# Quadratic breakdown loss from small charge imbalance

**Claim.** Let a charge-balanced drift region of length $L$ break down at the uniform field $E_0$. For an effective ionisation coefficient $\alpha=AE^n$ with $n>1$, a small uniform net doping $\delta N$ changes the breakdown voltage from $V_0$ to $V$, where

$$
\frac{V}{V_0}=1-\frac{n-1}{24}\left(\frac{q\,\delta N\,L}{\varepsilon E_0}\right)^2+O(\delta N^4).
$$

## 1. Premises and conventions

- The drift region occupies $0<x<L$ and is fully depleted. Mobile charge is left out of Poisson's equation.
- $q>0$ is the elementary charge. $\delta N$ is the density of ionised donors minus that of ionised acceptors, averaged over the cross-section of a cell. It does not depend on $x$ and may have either sign.
- The permittivity $\varepsilon$ is uniform, and no electric flux crosses the side walls of the cell, which are symmetry planes.
- $E(x)$ is the $x$-component of the field averaged over the cross-section. The $x$-axis is directed so that $E>0$ throughout the region.
- Ionisation is evaluated with this averaged field. Breakdown is defined by

$$
\int_0^L A\,E(x)^n\,dx=1,\qquad A>0,\quad n>1.
$$

- The voltage is that across the drift region, $V=\int_0^L E\,dx$. $L$, $A$ and $n$ stay fixed when $\delta N$ changes.

## 2. Field and balanced reference

Average Gauss's law over the cross-section. The lateral flux terms vanish, which leaves

$$
\frac{dE}{dx}=\frac{q\,\delta N}{\varepsilon}.
$$

Integrate, and write the constant as the mean field $\bar E=V/L$:

$$
E(x)=\bar E+\frac{q\,\delta N}{\varepsilon}\left(x-\frac L2\right).
$$

The second term has zero mean over $0<x<L$, so $\bar E$ is indeed the mean.

For $\delta N=0$ the field is uniform. The breakdown condition becomes $AE_0^nL=1$, hence

$$
E_0=(AL)^{-1/n},\qquad V_0=E_0L.
$$

## 3. Dimensionless condition

Define

$$
y=\frac xL-\frac12,\qquad v=\frac{\bar E}{E_0}=\frac V{V_0},\qquad
\delta=\frac{q\,\delta N\,L}{\varepsilon E_0}.
$$

Then $E=E_0(v+\delta y)$. The quantity $|\delta|$ is the field difference between the two ends, divided by $E_0$. Since $AE_0^nL=1$, the breakdown condition is

$$
F(v,\delta)\equiv\int_{-1/2}^{1/2}(v+\delta y)^n\,dy=1.
$$

For $\delta\ne0$ the integral gives

$$
F(v,\delta)=\frac{(v+\delta/2)^{n+1}-(v-\delta/2)^{n+1}}{(n+1)\,\delta}.
$$

The premise $E>0$ requires $v>|\delta|/2$.

## 4. Why the loss starts at second order

**Smooth solution.** Near $(v,\delta)=(1,0)$ the base $v+\delta y$ is positive, so $F$ is analytic there. Also $F(1,0)=1$ and

$$
\frac{\partial F}{\partial v}=n\int_{-1/2}^{1/2}(v+\delta y)^{n-1}dy>0.
$$

By the implicit function theorem, $F=1$ has an analytic solution $v(\delta)$ with $v(0)=1$. Since $F$ increases strictly with $v$, there is one solution for each small $\delta$.

**Even solution.** Replacing $y$ by $-y$ gives $F(v,-\delta)=F(v,\delta)$. By uniqueness, $v(-\delta)=v(\delta)$. The linear term therefore vanishes, and donor and acceptor excesses of equal size give equal losses:

$$
v=1+c_2\delta^2+c_4\delta^4+O(\delta^6).
$$

**Sign.** For $n>1$ the function $t^n$ is strictly convex on $t>0$. Jensen's inequality gives $F(v,\delta)>v^n$ for $\delta\ne0$. At breakdown $F=1$, so $v<1$: imbalance lowers the breakdown voltage.

## 5. The quadratic coefficient

Expand the integrand in $\delta$:

$$
(v+\delta y)^n=v^n+n v^{n-1}\delta y+\frac{n(n-1)}2v^{n-2}\delta^2y^2+\dots
$$

Odd powers of $y$ integrate to zero. With

$$
\int_{-1/2}^{1/2}y^2dy=\frac1{12},
$$

the condition becomes

$$
v^n+\frac{n(n-1)}{24}v^{n-2}\delta^2+O(\delta^4)=1.
$$

Insert $v=1+c_2\delta^2+O(\delta^4)$. The first term contributes $nc_2\delta^2$; in the second, $v^{n-2}$ may be set to 1 at this order. Collecting $\delta^2$,

$$
nc_2+\frac{n(n-1)}{24}=0
\quad\Longrightarrow\quad
c_2=-\frac{n-1}{24}.
$$

Restoring $\delta=q\,\delta N\,L/(\varepsilon E_0)$ proves the claim.

**Length dependence.** Substitute $E_0=(AL)^{-1/n}$ into the leading loss:

$$
1-\frac V{V_0}\simeq\frac{n-1}{24}\left(\frac{q\,\delta N}{\varepsilon}\right)^2A^{2/n}L^{2+2/n}.
$$

At fixed $\delta N$, $\varepsilon$, $A$ and $n$, the fractional loss grows as $L^{2+2/n}$.

## 6. The next term

The fourth-order term measures the first correction to the quadratic law. Use $\int_{-1/2}^{1/2}y^4dy=1/80$ and collect $\delta^4$ in $F=1$:

$$
nc_4+\frac{n(n-1)}2c_2^2+\frac{n(n-1)(n-2)}{24}c_2+\frac{n(n-1)(n-2)(n-3)}{1920}=0.
$$

The four terms come, in order, from $v^n$ (twice), from $v^{n-2}\delta^2$, and from the fourth-order binomial term. Divide by $n$ and insert $c_2$:

$$
c_4=-\frac{n-1}{5760}\Big[5(n-1)^2-10(n-1)(n-2)+3(n-2)(n-3)\Big].
$$

The bracket equals $-(2n^2-5n-3)=-(n-3)(2n+1)$. Hence

$$
c_4=\frac{(n-1)(n-3)(2n+1)}{5760}.
$$

Relative to the quadratic loss, this correction has magnitude $|n-3|(2n+1)\delta^2/240$. For $n>3$ it is positive and reduces the predicted loss.

The quadratic law rises above the full solution as $|\delta|$ grows, whereas the curve with the fourth-order term stays much closer to it. The plot shows the fractional voltage loss against $|\delta|$ at fixed $n=6$, with the full curve obtained by solving $F(v,\delta)=1$ numerically.

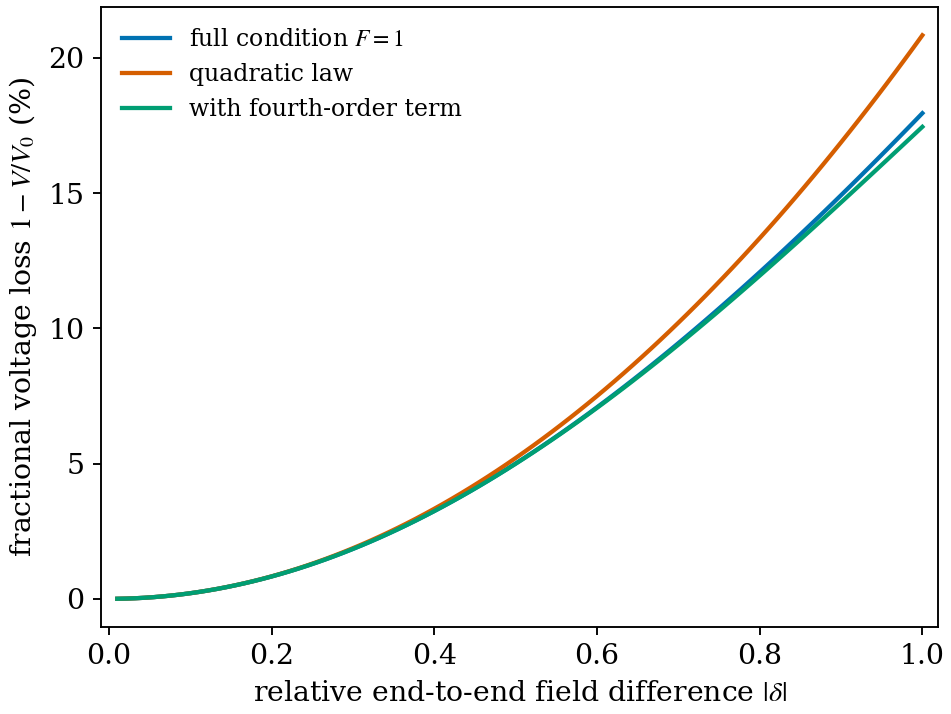

## 7. Illustration: diamond drift region

**Inputs.** Take $L=$ 10 µm and $\delta N=$ 4 × 10¹⁵ cm⁻³. The static dielectric constant of diamond is 5.7 (300 K, compiled value, Ioffe Institute), so $\varepsilon=$ 5.7 $\varepsilon_0$.

The ionisation law is a model. Its two fitting points are assumed:

| Point | Field (V/µm) | Coefficient (µm⁻¹) |
|---|---:|---:|
| a | 300 | 0.02 |
| b | 500 | 0.5 |

**Fit.** A power law through both points has

$$
n=\frac{\ln(\alpha_b/\alpha_a)}{\ln(E_b/E_a)},\qquad
A=\alpha_aE_a^{-n},\qquad
E_0=E_a(\alpha_aL)^{-1/n}.
$$

This gives $n=$ 6.30, $E_0=$ 387 V/µm and $V_0=$ 3873 V.

**Loss.** The end-to-end field difference is $q\,\delta N\,L/\varepsilon=$ 127 V/µm, so $\delta=$ 0.328. The quadratic law then gives

- fractional loss: 2.37 %;
- voltage loss: 92.0 V;
- breakdown voltage: $V=$ 3781 V.

**Check against the full condition.** Solving $F(v,\delta)=1$ numerically gives $v=$ 0.97672, a loss of 2.33 %. The quadratic law slightly overstates the loss, in line with $c_4>0$ for this $n$. Including $c_4\delta^4$ changes the predicted loss to 2.33 %.

At the numerical solution the end fields are 315 and 442 V/µm. Both lie between the fitting fields, and $E>0$ holds throughout. The voltages and losses are results of this model, since they rest on the assumed ionisation points.